# Chiral-angle dependence of nanotube growth

## Statement

Let an $(n,m)$ carbon nanotube, with integers $n\ge m\ge 0$ and $n>0$, grow from a rim that carries the smallest number of kinks its geometry allows, and let carbon join the tube at these kinks alone. The rim then has $m$ kinks, and their number per unit length of circumference is

$$\rho=\frac{m}{|\mathbf C|}=\frac{2\sin\theta}{\sqrt3\,a}.$$

Here $a$ is the graphene lattice constant, $|\mathbf C|$ is the circumference and $\theta$ is the chiral angle measured from the zigzag direction. If every kink takes up carbon pairs at the same mean net rate $k$, the tube lengthens at the speed

$$v=k\,a\sin\theta .$$

For tubes that share $k$ and $a$, the axial growth speed is therefore proportional to $\sin\theta$.

## Conventions and premises

**Lattice.** The unrolled tube wall is a flat graphene sheet with lattice vectors

$$\mathbf a_1=a\,(1,0),\qquad \mathbf a_2=a\left(\tfrac12,\tfrac{\sqrt3}{2}\right).$$

Both point along zigzag rows and enclose an angle of $\pi/3$. The primitive cell contains two carbon atoms. Rolling the sheet up is taken to preserve all lengths and areas measured in the wall.

**Chiral vector.** The vector $\mathbf C=n\mathbf a_1+m\mathbf a_2$ runs once around the tube, perpendicular to the axis. The angle $\theta$ lies between $\mathbf a_1$ and $\mathbf C$, so $\theta=0$ denotes a zigzag tube.

**Rim.** The growing edge is described by a closed path on the tube that joins equivalent lattice points by shortest lattice vectors. In the sheet it leads from a point to the same point displaced by $\mathbf C$. Tube wall lies below the path, and growth proceeds along the unit vector

$$\hat{\mathbf n}=(-\sin\theta,\cos\theta),$$

which is perpendicular to $\mathbf C$.

**Kink.** A kink is a unit step that carries the path from one zigzag row to the next. The rows are counted in the zigzag direction that requires the fewest such steps. Densities refer to the straight circumference $|\mathbf C|$, not to the length of the stepped path.

**Catalyst.** The model catalyst is a solid carbide particle with a rigid, flat facet perpendicular to the tube axis. The mean line of the rim stays at this facet, so the tube is pushed away from it at the speed with which the rim advances relative to the wall.

**Kinetics.** The rim keeps the minimum number of kinks, and no new kink pairs form. Carbon enters or leaves the wall in pairs at kinks. The long-time mean net rate, attachments minus detachments, is $k$ pairs per kink and unit time. It has the same value for every kink and for every tube compared.

## Proof

### Step 1: circumference and chiral angle

The Cartesian components of the chiral vector are

$$C_x=a\left(n+\frac m2\right),\qquad C_y=\frac{\sqrt3}{2}\,a\,m .$$

Squaring and adding them gives

$$|\mathbf C|^2=a^2\left(n^2+nm+\frac{m^2}{4}+\frac{3m^2}{4}\right)=a^2\left(n^2+nm+m^2\right).$$

Because $\mathbf a_1$ lies along the $x$ axis, $\sin\theta=C_y/|\mathbf C|$, and hence

$$\sin\theta=\frac{\sqrt3\,m}{2\sqrt{n^2+nm+m^2}} .$$

### Step 2: the number of required kinks

Write a lattice point as $i\,\mathbf a_1+j\,\mathbf a_2$. The integer $j$ labels the zigzag row, parallel to $\mathbf a_1$, on which the point lies. The six shortest lattice vectors are $\pm\mathbf a_1$, $\pm\mathbf a_2$ and $\pm(\mathbf a_2-\mathbf a_1)$. Each of them changes $j$ by $0$ or $\pm1$.

One circuit of the rim raises $j$ by $m$. The path must therefore contain at least $m$ steps that lead up by one row.

The same count can be made for the other two families of zigzag rows. The number of rows crossed equals the area spanned by $\mathbf C$ and the row direction, divided by the cell area

$$A_c=|\mathbf a_1\times\mathbf a_2|=\frac{\sqrt3}{2}\,a^2 .$$

For the three directions this gives

$$\frac{|\mathbf C\times\mathbf a_1|}{A_c}=m,\qquad
\frac{|\mathbf C\times\mathbf a_2|}{A_c}=n,\qquad
\frac{|\mathbf C\times(\mathbf a_2-\mathbf a_1)|}{A_c}=n+m .$$

Since $n\ge m$, the smallest of the three is $m$. A path made of $n$ steps $\mathbf a_1$ and $m$ steps $\mathbf a_2$ attains this bound, so the minimum number of kinks is $m$. Such a path is used from here on, and each of its steps $\mathbf a_2$ is a kink.

### Step 3: the kink density

Solving the last formula of Step 1 for $m$ gives

$$m=\frac{2\sin\theta}{\sqrt3}\sqrt{n^2+nm+m^2}=\frac{2\sin\theta}{\sqrt3}\,\frac{|\mathbf C|}{a}.$$

Division by $|\mathbf C|$ yields

$$\rho=\frac{m}{|\mathbf C|}=\frac{2\sin\theta}{\sqrt3\,a},$$

which is the first claim.

### Step 4: what one attachment does

Consider a kink preceded by a step $\mathbf a_1$. The path first runs along the lower row and then rises. Exchanging the two steps,

$$\mathbf a_1,\mathbf a_2\;\longrightarrow\;\mathbf a_2,\mathbf a_1,$$

leaves both end points in place and moves the path to the other side of the parallelogram spanned by $\mathbf a_1$ and $\mathbf a_2$. The parallelogram lay above the old path and lies below the new one, so the wall has gained one primitive cell, that is, two atoms.

The exchange displaces the kink by $-\mathbf a_1$. It changes neither the number of steps $\mathbf a_1$ nor the number of steps $\mathbf a_2$. A kink thus survives the attachment and can serve again, and the total remains $m$. Detachment is the reverse exchange and also conserves the number of kinks.

### Step 5: from kink rate to axial speed

During a long time $t$, the $m$ kinks add on average $mkt$ pairs. Each pair contributes the area $A_c$, so the wall gains the area

$$\Delta A=m\,k\,t\,A_c .$$

The mean increase in length is this area divided by the circumference:

$$\Delta\ell=\frac{\Delta A}{|\mathbf C|}=\rho\,k\,t\,A_c .$$

Inserting $\rho$ and $A_c$ gives the speed

$$v=\frac{\Delta\ell}{t}=k\,\frac{2\sin\theta}{\sqrt3\,a}\,\frac{\sqrt3\,a^2}{2}=k\,a\sin\theta .$$

This is the second claim. If the rate is counted in single atoms, $k_1=2k$, the same speed reads $v=\tfrac12k_1a\sin\theta$. $\blacksquare$

## An explicit rim that meets the premises

Two adjacent steps $\mathbf a_2$ would obstruct each other, because the second would not be preceded by a step $\mathbf a_1$. It therefore has to be shown that all $m$ kinks can work at a common rate. An evenly spaced arrangement does this.

Number the vertices of the path by an integer $s$, and let

$$\mathbf P_s=(s-r_s)\,\mathbf a_1+r_s\,\mathbf a_2,\qquad r_s=\left\lfloor\frac{s\,m}{n+m}\right\rfloor ,$$

where the brackets denote the largest integer not above their content. From $s$ to $s+1$ the number $r_s$ either stays the same, which is a step $\mathbf a_1$, or grows by one, which is a step $\mathbf a_2$. After $n+m$ steps it has grown by $m$, so the path closes on the tube.

Because $n\ge m$, the fraction $m/(n+m)$ is at most $\tfrac12$. Over two successive steps the argument of the brackets grows by at most one, and so does $r_s$. No two steps $\mathbf a_2$ are adjacent, and every kink is free to take up a pair.

Let all kinks now take up one pair each. Vertex $s$ changes exactly when the step from $s$ to $s+1$ is a kink, and its row number then rises by one. In both cases the new row number is $r'_s=r_{s+1}$. The new vertices are

$$\mathbf P'_s=(s-r_{s+1})\,\mathbf a_1+r_{s+1}\,\mathbf a_2=\mathbf P_{s+1}-\mathbf a_1 .$$

The new rim is the old one displaced by $-\mathbf a_1$. Its kinks are again separated, and the process can be repeated without end. The axial part of the displacement is

$$-\mathbf a_1\cdot\hat{\mathbf n}=a\sin\theta .$$

With one such move in each time $1/k$, the speed is $k\,a\sin\theta$. This agrees with Step 5 and was obtained without counting atoms or areas.

## Consequences

**Zigzag limit.** For $m=0$ the angle, the kink density and the speed all vanish. Under the stated premises a zigzag tube does not grow, since it has no required kink and none is created.

**Armchair limit.** For $m=n$ Step 1 gives $\sin\theta=\tfrac12$, hence $\theta=\pi/6$ and

$$v_{\mathrm{arm}}=\frac{k\,a}{2}.$$

**Monotonic increase.** With $x=m/n$,

$$\sin\theta=\frac{\sqrt3}{2}\,\frac{x}{\sqrt{1+x+x^2}},\qquad
\frac{d\sin\theta}{dx}=\frac{\sqrt3\,(2+x)}{4\,(1+x+x^2)^{3/2}}>0 .$$

The speed therefore rises steadily from the zigzag to the armchair limit, and the armchair tube is the fastest at given $k$ and $a$. Relative to it, any other tube grows at the speed

$$\frac{v}{v_{\mathrm{arm}}}=2\sin\theta .$$

**No separate dependence on diameter.** Multiplying $n$ and $m$ by the same positive integer multiplies both the number of kinks and the circumference by that integer. Their ratio is unchanged, and so is the speed.

**Role of the common kink rate.** Suppose instead that the carbon supply fixes the number $J$ of pairs incorporated per unit circumference and unit time, with the same $J$ for all tubes. For $m>0$ the kinks share this supply, so $k=J|\mathbf C|/m=J/\rho$. The speed becomes

$$v=\frac{J}{\rho}\,a\sin\theta=\frac{\sqrt3}{2}\,a^2J ,$$

and the chiral angle cancels. The proportionality to $\sin\theta$ thus rests on the equal rate per kink as well as on the kink density.

With the same rate per kink the speed rises with the chiral angle up to the armchair value, whereas with the same supply per unit circumference it is equal for all tubes with $m>0$. The figure shows both cases against $\theta$ at fixed $a$, with $k$ held fixed in the first and $J$ in the second. Each speed is divided by that of the armchair tube under the same condition.

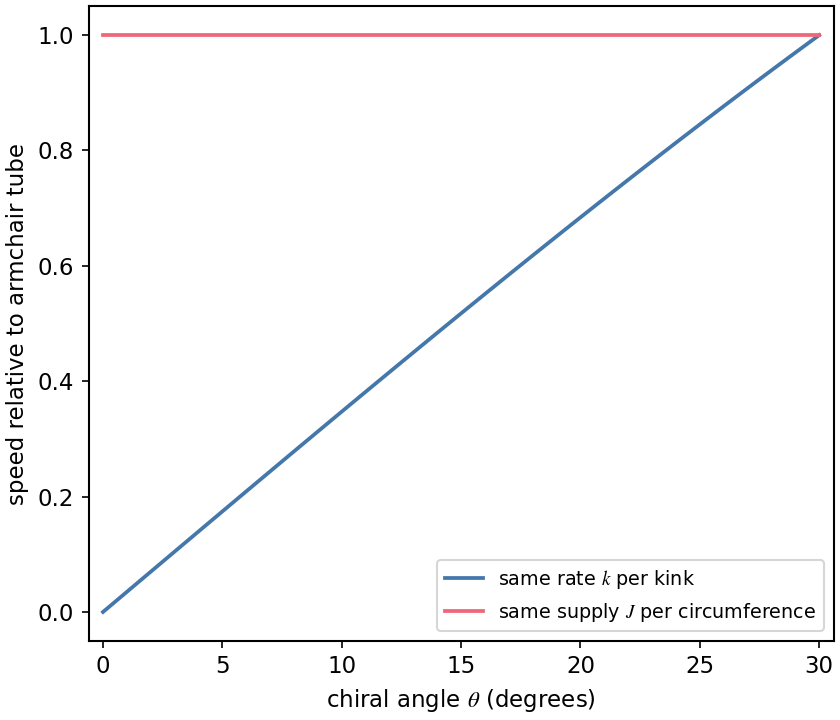

## Numerical illustration: a (9,6) tube on a solid carbide catalyst

The model tube has an assumed lattice constant $a=$ 0.25 nm. On the model carbide facet each kink incorporates an assumed net $k=$ 500 carbon pairs per second. The speeds below are results of this model.

**Geometry.** For $n=9$ and $m=6$,

$$n^2+nm+m^2=171.$$

The circumference is $|\mathbf C|=$ 3.27 nm. The formula of Step 1 gives $\sin\theta=$ 0.397, or $\theta=$ 23.4 degrees.

**Kinks.** The rim has 6 required kinks. The evenly spaced arrangement is the sequence

$$\mathbf a_1,\ \mathbf a_1,\ \mathbf a_2,\ \mathbf a_1,\ \mathbf a_2,$$

repeated three times around the tube. The kink density is

$$\rho=\frac{2\sin\theta}{\sqrt3\,a}=1.84\ \mathrm{nm^{-1}} .$$

**Speed.** The axial growth speed is

$$v=k\,a\sin\theta=49.7\ \mathrm{nm/s}.$$

An armchair tube with the same $k$ and $a$ would grow at 62.5 nm/s, so the (9,6) tube reaches the fraction 0.795 of the armchair speed. A length of 1000 nm takes 20.1 s.

**Check by counting atoms.** The lattice vector $\mathbf T=-7\mathbf a_1+8\mathbf a_2$ is perpendicular to $\mathbf C$, since

$$\frac{\mathbf C\cdot\mathbf T}{a^2}=9(-7)+6\cdot8+\frac{9\cdot8+6(-7)}{2}=0 .$$

A tube segment of length $|\mathbf T|=$ 1.89 nm contains

$$N_T=2\,\bigl[9\cdot8-6(-7)\bigr]=228$$

atoms, two for each primitive cell in the rectangle spanned by $\mathbf C$ and $\mathbf T$. The six kinks supply $2\cdot6\,k=$ 6000 atoms per second. The segment is complete after 0.0380 s, and $|\mathbf T|$ divided by this time is 49.7 nm/s, in agreement with $k\,a\sin\theta$.